Dear colleague,

The electron in your atomic wire is described here by a chain with one orbital per site, hopping energy $t>0$ and site energies $\varepsilon_n$:

$$t(\psi_{n+1}+\psi_{n-1})+\varepsilon_n\psi_n=E\psi_n,\qquad E=2t\cos k,\quad 0<k<\pi .$$

The $\varepsilon_n$ are independent and identically distributed, with mean zero and variance $\sigma^2$. Energies are measured from the mean site energy. I write $\varepsilon_n=s\,\eta_n$ with a fixed bounded distribution of $\eta_n$, so that weak disorder means $s\to0$ at fixed $k$. Angle brackets average over the disorder, and lengths are counted in sites until the last problem. The electron moves coherently and without interactions.

The six problems below lead from one disturbed site to the localisation length of your wire.

## Problem 1. What one site does to a wave

Define $w_n=e^{ik}\psi_n-\psi_{n-1}$ and $\tilde w_n=e^{-ik}\psi_n-\psi_{n-1}$. Show that these are the amplitudes of the two travelling waves, and find how site $n$ changes them.

**Solution.** On a clean stretch $\psi_n=Ae^{ikn}+Be^{-ikn}$. Insertion gives

$$w_n=2i\sin k\,A\,e^{ikn},\qquad \tilde w_n=-2i\sin k\,B\,e^{-ikn},$$

so each quantity contains one wave. Subtracting the definitions gives $\psi_n=(w_n-\tilde w_n)/(2i\sin k)$.

Now replace $\psi_{n+1}$ in $w_{n+1}=e^{ik}\psi_{n+1}-\psi_n$ by means of the chain equation. Since $2\cos k-e^{-ik}=e^{ik}$,

$$w_{n+1}=e^{ik}\left[w_n-\frac{\varepsilon_n}{t}\psi_n\right].$$

With the dimensionless strength $g_n=\varepsilon_n/(t\sin k)$ this becomes

$$w_{n+1}=e^{ik}\left[\left(1+\tfrac{i g_n}{2}\right)w_n-\tfrac{i g_n}{2}\,\tilde w_n\right].$$

The equation for $\tilde w_{n+1}$ has the complex-conjugate coefficients, with $w$ and $\tilde w$ exchanged.

## Problem 2. Transmission and the Born mean free path

Let a disordered stretch have the total map $w_N=a\,w_0+b\,\tilde w_0$, and let clean leads with site energy zero be attached to it. Find its transmission probability. Then find the backscattering mean free path $\ell_b$, defined by $1/\ell_b=\langle R_1\rangle$ to second order in $\varepsilon$, where $R_1$ is the reflection probability of one site.

**Solution.** One site has $|a|^2-|b|^2=(1+g^2/4)-g^2/4=1$. This difference is the determinant of the map of $(w,\tilde w)$, so it stays 1 for a product of sites.

The group velocity of $e^{ikn}$ is $-2t\sin k/\hbar$ (in sites per time), so $\tilde w$ belongs to the wave that moves towards larger $n$. For a wave sent in from the left nothing enters from the right, hence $w_N=0$ and $w_0=-b\tilde w_0/a$. The transmitted amplitude is

$$\tilde w_N=\bar b\,w_0+\bar a\,\tilde w_0=\frac{|a|^2-|b|^2}{a}\,\tilde w_0=\frac{\tilde w_0}{a},\qquad T=\frac1{|a|^2}.$$

For one site,

$$T_1=\frac{1}{1+g^2/4},\qquad R_1=1-T_1=\frac{g^2}{4}+O(g^4).$$

Since $\langle g^2\rangle=\sigma^2/(t^2\sin^2k)$,

$$\ell_b=\frac{4t^2\sin^2k}{\sigma^2}.$$

Fermi's golden rule gives the same length. The density of backward-moving states per site is $1/(4\pi t\sin k)$, so the backscattering rate is $\sigma^2/(2\hbar t\sin k)$. The speed $2t\sin k/\hbar$ divided by this rate is $\ell_b$.

## Problem 3. Transmission as an averaged growth

A real solution $\psi_n$ has $\tilde w_n=\bar w_n$. Write $w_n=r_ne^{i\theta_n}$. Show that for any given set of site energies

$$\frac1{2\pi}\int_0^{2\pi}\ln\frac{r_N^2}{r_0^2}\,d\theta_0=-\ln T_N .$$

**Solution.** The total map gives $r_N^2/r_0^2=|a e^{i\theta_0}+b e^{-i\theta_0}|^2$. Therefore

$$\ln\frac{r_N^2}{r_0^2}=\ln|a|^2+2\,\mathrm{Re}\,\ln\!\left(1+\frac ba\,e^{-2i\theta_0}\right).$$

Because $|a|^2-|b|^2=1$, the ratio $|b/a|$ is below 1 and the last logarithm has a convergent power series in $e^{-2i\theta_0}$. The series has no constant term, so its integral over $\theta_0$ vanishes. What remains is $\ln|a|^2=-\ln T_N$.

The transmission of your wire thus follows from the growth of real solutions, averaged over their starting phase.

## Problem 4. The growth rate at weak disorder

Define the inverse localisation length by

$$\gamma=\frac1\xi=-\lim_{N\to\infty}\frac{\langle\ln T_N\rangle}{2N}.$$

This is the amplitude convention: the typical transmission $\exp\langle\ln T_N\rangle$ falls as $e^{-2N/\xi}$. Find $\gamma$ to order $\sigma^2$ for $k\neq\pi/2$.

**Solution.** The limit exists by the Furstenberg–Kesten theorem for products of independent, identically distributed random matrices with bounded entries. The norm of the total map is $|a|+|b|$, which lies between $|a|$ and $2|a|$, so it has the same growth rate as $|a|$.

*One step.* For a real solution the map of Problem 1 reads $w_{n+1}=e^{ik}(w_n-g_n\,\mathrm{Im}\,w_n)$, hence

$$\ln\frac{r_{n+1}^2}{r_n^2}=\ln\left(1-g_n\sin2\theta_n+g_n^2\sin^2\theta_n\right).$$

Expand to second order. The phase $\theta_n$ depends on earlier sites only, so it is independent of $g_n$, and the linear term averages to zero. With $\sin^2\theta-\tfrac12\sin^22\theta=\tfrac14(1-2\cos2\theta+\cos4\theta)$,

$$\left\langle\ln\frac{r_{n+1}^2}{r_n^2}\right\rangle=\frac{\langle g^2\rangle}{4}\left(1-2\langle\cos2\theta_n\rangle+\langle\cos4\theta_n\rangle\right)+O(s^3).$$

*The phases.* For $m=1,2$ the same map gives

$$\langle e^{2im\theta_{n+1}}\rangle=e^{2imk}\langle e^{2im\theta_n}\rangle+O(s^2),$$

again because the linear term averages to zero. Let $J_m$ be the mean of $\langle e^{2im\theta_n}\rangle$ over the sites $n=0,\dots,N-1$. Summing over these sites leaves the two end terms:

$$(1-e^{2imk})\,J_m=\frac{\langle e^{2im\theta_0}\rangle-\langle e^{2im\theta_N}\rangle}{N}+O(s^2).$$

The end terms are at most $2/N$ in magnitude and vanish for $N\to\infty$. For $0<k<\pi$ and $k\ne\pi/2$ neither $e^{2ik}$ nor $e^{4ik}$ equals 1, so $J_1$ and $J_2$ are of order $s^2$. At $k=\pi/2$ the factor $1-e^{4ik}$ is zero and the argument does not determine $J_2$, which is why the band centre is excluded.

*The sum.* The growth of $\ln r^2$ per site is therefore $\langle g^2\rangle/4$ for every starting phase. Averaging over $\theta_0$ and using Problem 3 gives $2\gamma=\langle g^2\rangle/4$ to this order, that is

$$\boxed{\gamma=\frac{\sigma^2}{8t^2\sin^2k}}$$

## Problem 5. Box disorder and the mean free path

Let $\varepsilon_n$ be uniformly distributed between $-W/2$ and $W/2$. Express $\xi$ by $E$ and $W$, and compare $\xi$ with $\ell_b$.

**Solution.** The variance is

$$\sigma^2=\frac1W\int_{-W/2}^{W/2}\varepsilon^2\,d\varepsilon=\frac{W^2}{12}.$$

From $E=2t\cos k$ follows $4t^2\sin^2k=4t^2-E^2$. The boxed result becomes

$$\xi=\frac{2(4t^2-E^2)}{\sigma^2}=\frac{24\,(4t^2-E^2)}{W^2}\quad\text{sites}.$$

For any distribution covered by Problem 4, division by $\ell_b=(4t^2-E^2)/\sigma^2$ gives

$$\xi=2\,\ell_b .$$

To leading order the distribution of the site energies enters through its variance, so adatoms and a box of equal variance give the same $\xi$.

## Problem 6. Your wire on Si(111) with random adatoms

Model the wire as a chain with assumed hopping $t=$ 0.2 eV and assumed site spacing $d=$ 0.4 nm. Each site carries an adatom with probability $p=$ 0.1, independently of the others. An adatom raises the site energy by an assumed $U=$ 0.1 eV and leaves $t$ unchanged. The electron energy lies an assumed 0.1 eV above the mean site energy, and the leads have the mean site energy.

(a) Can the band of the chain fit into the band gap of bulk silicon?
(b) Find $\xi$ and $\ell_b$.
(c) Find the typical transmission of a wire of length $L=$ 100 nm.
(d) At which coverage below one half does $\xi$ equal $L$?

**Solution.** (a) The hopping term has its spectrum between $-2t$ and $2t$, and the adatom term between 0 and $U$. The spectrum of their sum lies in an interval of width $4t+U=$ 0.900 eV. The compiled gap of bulk silicon is 1.12 eV at 300 K (Wing 2021), which is wider. I assume that the interval lies inside this gap and that the gap holds no other states. Elastic escape into bulk states is then absent, and the chain can be treated alone.

(b) The site energy is $U$ with probability $p$ and 0 otherwise. Its mean $pU$ is the zero of energy used above, and its variance is

$$\sigma^2=p(1-p)U^2 .$$

The numbers follow in order:

| Quantity | Value |
|---|---|
| $\sigma$ | 0.0300 eV |
| $k=\arccos(E/2t)$ | 1.32 rad |
| $\gamma$ | 0.00300 per site |
| $\xi$ | 333 sites, or 133 nm |
| $\ell_b=\xi/2$ | 167 sites, or 66.7 nm |
| width $W=\sqrt{12}\,\sigma$ of the equivalent box | 0.104 eV |

The value of $k$ differs from $\pi/2$, as Problem 4 requires. Inserting a finite $\sigma$ takes the leading term of the expansion as the estimate.

(c) For a finite wire, average over a uniform starting phase. Then $\langle e^{2im\theta_0}\rangle=0$, and the phase relation of Problem 4 keeps the later averages at order $s^2$. So $\langle\ln T_N\rangle=-2N/\xi$ holds to order $s^2$ at fixed $N$ as well. With $N=L/d$,

$$T_{\rm typ}=e^{-2L/(\xi d)},$$

which gives 0.223.

(d) Setting $\xi d=L$ requires

$$p(1-p)=X,\qquad X=\frac{8t^2\sin^2k}{U^2}\,\frac dL .$$

The electron energy is held at the same distance from the mean site energy, so $k$ does not change. The root below one half is $p=\tfrac12\left(1-\sqrt{1-4X}\right)$, which gives $p=$ 0.139. At this coverage the model's typical transmission through your wire is $e^{-2}$.

The localisation length $\xi d$, in the leading-order estimate, is compared here with the wire length $L=$ 100 nm as the coverage $p$ varies, with $t=$ 0.2 eV, $U=$ 0.1 eV, $d=$ 0.4 nm and the electron energy 0.1 eV above the mean site energy held fixed. The localisation length exceeds the wire length below $p=$ 0.139 and is shorter than the wire from there up to half coverage.

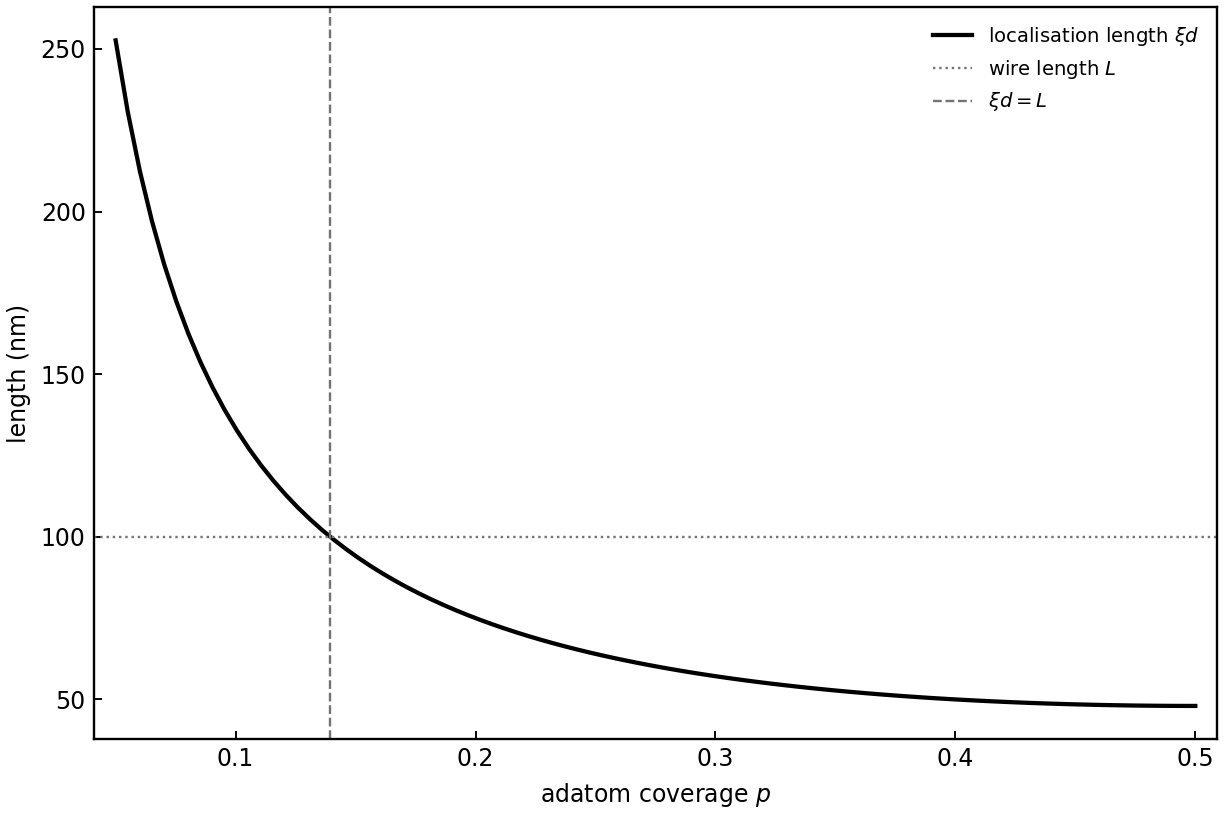

